Spacing variation and the early failure tail

When the line spacing of a dielectric differs from device to device, the pooled lifetimes spread more widely than those of devices with equal spacing. The early failure tail nevertheless keeps the Weibull slope of a single spacing. The variation moves the tail to shorter times, and a slope read from the centre of the pooled data does not describe it.

Model and conventions

A low-k dielectric separates two metal lines. The spacing S is uniform within a device and differs between devices. All devices carry the same voltage. The following premises define a model system.

(a) At fixed spacing the lifetime t is Weibull distributed. The probability of failure by time t is 1 − exp(−x), with x = (t/η)^b. The scale η is the time at which x = 1, and b is the slope. The slope has the assumed value b = 1.5 at every spacing.

(b) The scale depends on spacing as η = η₀ (S/S₀)^n, with an assumed exponent n = 16 and an assumed scale η₀ = 10⁷ s at the median spacing S₀ = 20 nm.

(c) ln(S/S₀) is Gaussian with mean zero and standard deviation δ = ΔS/S₀. The stated variation ΔS = 1 nm gives δ = 0.0500.

Define y = ln(η/η₀) = n ln(S/S₀). By (b) and (c), y is Gaussian with mean zero and standard deviation

s = nδ = 0.800.

Angle brackets ⟨ ⟩ denote the average over y. The pooled failed fraction F and the pooled surviving fraction R are

F(t) = ⟨1 − exp(−x)⟩,  R(t) = 1 − F(t) = ⟨exp(−x)⟩,  x = (t/η₀)^b exp(−by).

These are population fractions, so sampling noise does not enter. The ordinate of a Weibull plot is

W = ln(−ln(1 − F)).

For a single Weibull distribution W = b ln t − b ln η, which is a straight line of slope b against ln t. The task is to find the time at which the pooled failed fraction reaches p = 10⁻⁶, that is, 1 ppm.

A wrong attempt: its result is false

The pooled devices are read at two times on either side of the median lifetime. The model gives

F(η₀/2) = 0.3696,  W = −0.7734,
F(2η₀) = 0.8267,  W = 0.5611.

The two times differ by a factor of 4, so the line through the two points has the slope

b_c = [W(2η₀) − W(η₀/2)] / ln 4 = 0.9626.

"The lifetimes are Weibull distributed, so this slope also holds at the ppm level." At F = p the ordinate is W_p = ln(−ln(1 − p)) = −13.82. The line is followed down to this ordinate:

t_w = (η₀/2) exp{[W_p − W(η₀/2)] / b_c} = 6.53 s.

The attempt concludes that 1 ppm of the devices have failed after 6.53 s. This conclusion is wrong.

The symptom

The model that supplied the two central points also fixes F at the projected time. Carrying out the average over y numerically at t = t_w gives

F(t_w) = 1.08 × 10⁻⁹.

The attempt claimed 10⁻⁶. The claimed fraction is too large by a factor of 922.

The slope at this time disagrees as well. Between t_w/2 and t_w the averaged fraction changes with the logarithmic slope

ln[F(t_w)/F(t_w/2)] / ln 2 = 1.500,

whereas the line used 0.9626. The first number agrees with the slope b of devices with equal spacing.

The faulty line

The faulty line is: "The lifetimes are Weibull distributed, so this slope also holds at the ppm level." Premise (a) gives a Weibull distribution at each fixed spacing. The pooled distribution is an average of Weibull distributions with different scales, and its Weibull plot is curved when s > 0. The two readings and the slope between them are correct. The error enters when that slope is carried into the tail.

The mended derivation

Step 1: bound the failure probability of one device. For x ≥ 0,

x − x²/2 ≤ 1 − exp(−x) ≤ x.

The upper bound follows by integrating exp(−u) ≤ 1 from 0 to x. The lower bound follows by integrating exp(−u) ≥ 1 − u over the same interval. Averaging over y gives

⟨x⟩ − ⟨x²⟩/2 ≤ F ≤ ⟨x⟩.

Step 2: average x. The required Gaussian average is

⟨exp(−by)⟩ = ∫ exp(−by) exp(−y²/(2s²)) dy / (s√(2π)),

with the integral taken over all real y. Completing the square in the exponent gives

−by − y²/(2s²) = b²s²/2 − (y + bs²)²/(2s²).

The remaining Gaussian is normalised, so ⟨exp(−by)⟩ = exp(b²s²/2). Therefore

⟨x⟩ = (t/η₀)^b exp(b²s²/2).

Step 3: absorb the factor into the scale. Define

η₁ = η₀ exp(−bs²/2).

Then η₁^(−b) = η₀^(−b) exp(b²s²/2), and

⟨x⟩ = (t/η₁)^b.

Step 4: control the remainder. Replacing b by 2b in the Gaussian average gives

⟨x²⟩ = (t/η₀)^(2b) exp(2b²s²) = ⟨x⟩² exp(b²s²).

With F₁ = (t/η₁)^b the bounds become

F₁ [1 − (F₁/2) exp(b²s²)] ≤ F ≤ F₁.

Hence F/F₁ → 1 as t → 0, and the early failures follow

F ≈ (t/η₁)^b,  for F₁ exp(b²s²)/2 ≪ 1.

The slope is b, the same as at fixed spacing. The variation enters through η₁ alone. On the Weibull plot the tail is a line parallel to that of the median spacing, displaced to earlier times by bs²/2 in ln t. At a fixed early time its failed fraction is larger by the factor exp(b²s²/2).

Step 5: insert the setting. The displaced scale is

η₁ = 6.19 × 10⁶ s,  η₁/η₀ = 0.619.

Setting F₁ = p gives the time

t₁ = η₁ p^(1/b) = 619 s.

At this time the bound on the relative error of the tail formula is (p/2) exp(b²s²) = 2.1 × 10⁻⁶. Numerical averaging of the full failure probability at t₁ returns F = 1.000 × 10⁻⁶, in agreement with the target.

Step 5, the time to 1 ppm, is read from a Weibull plot of the pooled devices, drawn for b = 1.5, s = 0.800 and η₀ = 10⁷ s together with the tail formula and the line through the two central points. Towards early times the pooled curve bends away from the central line and merges with the tail formula. It meets the 1 ppm level at 619 s, whereas the central line meets it at 6.53 s.

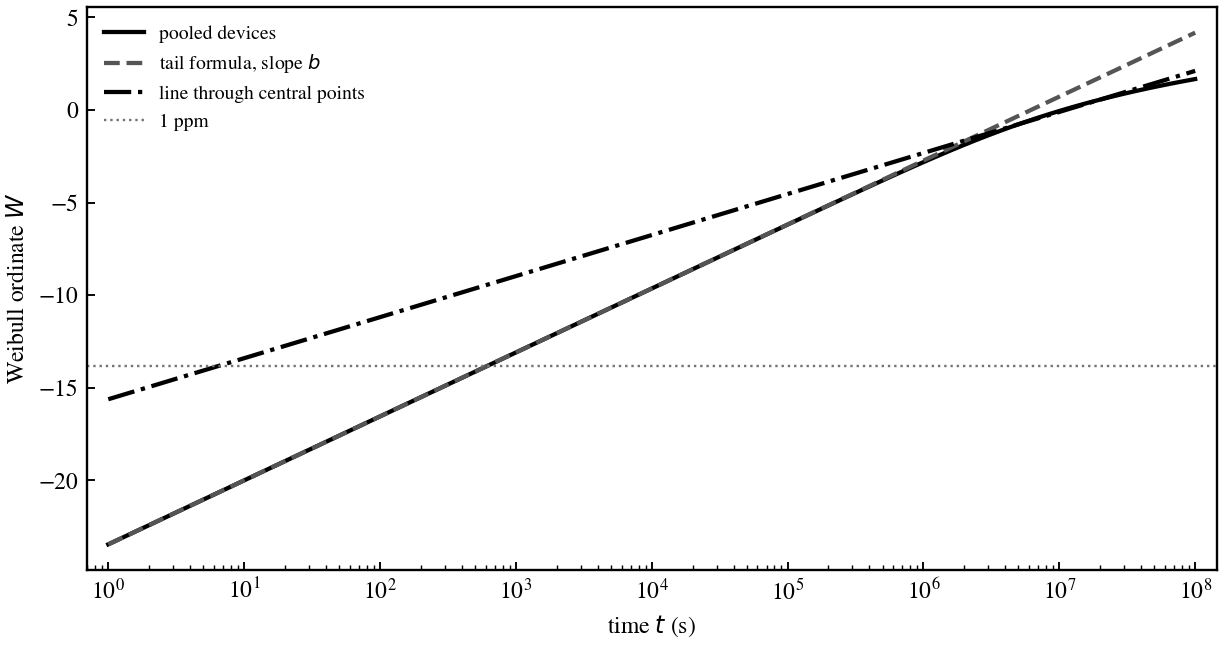

Which spacings supply the early failures

The completed square also gives the distribution of y among the early failures. In the limit t → 0 a device fails with a probability proportional to exp(−by), so the density of y among failed devices is proportional to

exp(−by) exp(−y²/(2s²)).

This is a Gaussian of unchanged standard deviation s, centred at y = −bs². Since y = n ln(S/S₀), the median spacing among early failures is

S_e = S₀ exp(−bs²/n) = 18.8 nm.

The early failures thus come from a population shifted towards narrow spacings. This population is the same at all sufficiently early times. A change of t multiplies the failure probability of each of its members by the same power t^b, so the slope survives the averaging.

Why the central slope is too small

The local slope of the pooled Weibull plot is β(t) = dW/d ln t. Since dx/d ln t = bx, the surviving fraction obeys

dR/d ln t = −b⟨x exp(−x)⟩.

Differentiating W = ln(−ln R) then gives

β(t) = b ⟨x exp(−x)⟩ / (−R ln R).

Put q = exp(−x), so that R = ⟨q⟩ and x exp(−x) = −q ln q. The function −q ln q has second derivative −1/q and is strictly concave for q > 0. Jensen's inequality gives

⟨−q ln q⟩ < −⟨q⟩ ln⟨q⟩

when q varies between devices, which it does for s > 0 and t > 0. Therefore

β(t) < b  for every t > 0.

The slope between two points on the plot is the average of β over the enclosed interval of ln t. It is therefore also smaller than b. This proves that the central slope b_c = 0.9626 had to lie below b = 1.5. In the limit t → 0 both ⟨x exp(−x)⟩ and −R ln R approach ⟨x⟩, and β approaches b.

The total variance and a fit to it

A second way to fit the pooled data uses the mean and variance of ln t. Write

ln t = ln η₀ + y + (1/b) ln ε,

where ε = (t/η)^b is exponentially distributed with mean 1 and is independent of y. The moments of ε are ⟨ε^k⟩ = Γ(1 + k), where this average runs over ε. The first two derivatives of ln Γ(1 + k) at k = 0 give the mean −γ and the variance π²/6 of ln ε, with γ being Euler's constant. Because y and ε are independent, their variances add:

mean of ln t = ln η₀ − γ/b,
variance of ln t = s² + π²/(6b²).

A single Weibull distribution of slope b_m has variance π²/(6b_m²). Equating this to the total variance gives

b_m = b / √(1 + 6b²s²/π²) = 1.095.

This slope is smaller than b because the fit assigns the spacing variance s² to the Weibull process. Matching the mean as well requires the fitted scale

η_m = η₀ exp(γ/b_m − γ/b) = 1.15 × 10⁷ s.

The fit reaches F = p at

t_m = η_m [−ln(1 − p)]^(1/b_m) = 38.4 s.

This projection is too short by a factor of t₁/t_m = 16.1. Replacing the two central points by the mean and variance of all lifetimes therefore does not remove the error.

The size of the error

For 1 nm of variation on a 20 nm spacing, the model gives these times to 1 ppm:

Tail formula with slope b: 619 s
Line through the central points: 6.53 s
Fit to the mean and variance: 38.4 s

The wrong attempt underestimates the time to 1 ppm by the factor

t₁/t_w = 94.7.

The error can also be stated at a fixed time. At t₁, where the failed fraction is 1 ppm, the central line predicts 79.9 ppm. In this setting the slip makes the dielectric appear less reliable than it is.

Correcting the slope without displacing the scale leaves an error of the opposite sign. The line of the median spacing reaches 1 ppm at

η₀ p^(1/b) = 1000 s,

which is too long by the factor exp(bs²/2) = 1.62. The projection needs both the slope b and the scale η₁.

Recovering the slope from pooled devices

If the spacing of each device is measured and n is known, the spacing variation can be removed before the fit. Define the corrected lifetime

t* = t (S/S₀)^(−n).

At given S, the condition t* > τ is equivalent to t > τ(S/S₀)^n. Since η = η₀(S/S₀)^n, its probability is

exp{−[τ(S/S₀)^n/η]^b} = exp[−(τ/η₀)^b].

The spacing has cancelled. The corrected lifetimes of all devices therefore follow one Weibull distribution with slope b and scale η₀. Its failed fractions at η₀/2 and 2η₀ are

1 − exp(−2^(−b)) = 0.2978,
1 − exp(−2^b) = 0.9409.

The corresponding ordinates are −b ln 2 and b ln 2. Their difference divided by ln 4 is b, so central data give the tail slope after this correction.

If s is known but the individual spacings are not, the variance v of ln t gives the slope by subtraction:

b = π / √[6(v − s²)].

In either case the tail of the uncorrected population follows from b, η₀ and s through η₁ = η₀ exp(−bs²/2).

Exercises

1. Find the spacing variation that halves the scale of the early tail, with b, n and S₀ unchanged.

Solution. The condition η₁/η₀ = 1/2 requires bs²/2 = ln 2. With s = nΔS/S₀,

ΔS = (S₀/n) √(2 ln 2/b) = 1.20 nm.

2. The spacing variation is doubled to 2.0 nm. Find the slope of the early tail, the ratio η₁/η₀ and the slope obtained from the total variance.

Solution. The tail slope remains b = 1.5. The standard deviation of ln η doubles, so the displacement bs²/2 becomes four times as large and η₁/η₀ = exp(−2bs²) = 0.147, where s is the original value. The variance of ln t becomes 4s² + π²/(6b²), and the slope obtained from it falls to 0.707. The tail slope and the fitted slope thus move further apart. At F₁ = p the bound on the relative error of the tail formula is now (p/2) exp(4b²s²) = 1.6 × 10⁻⁴.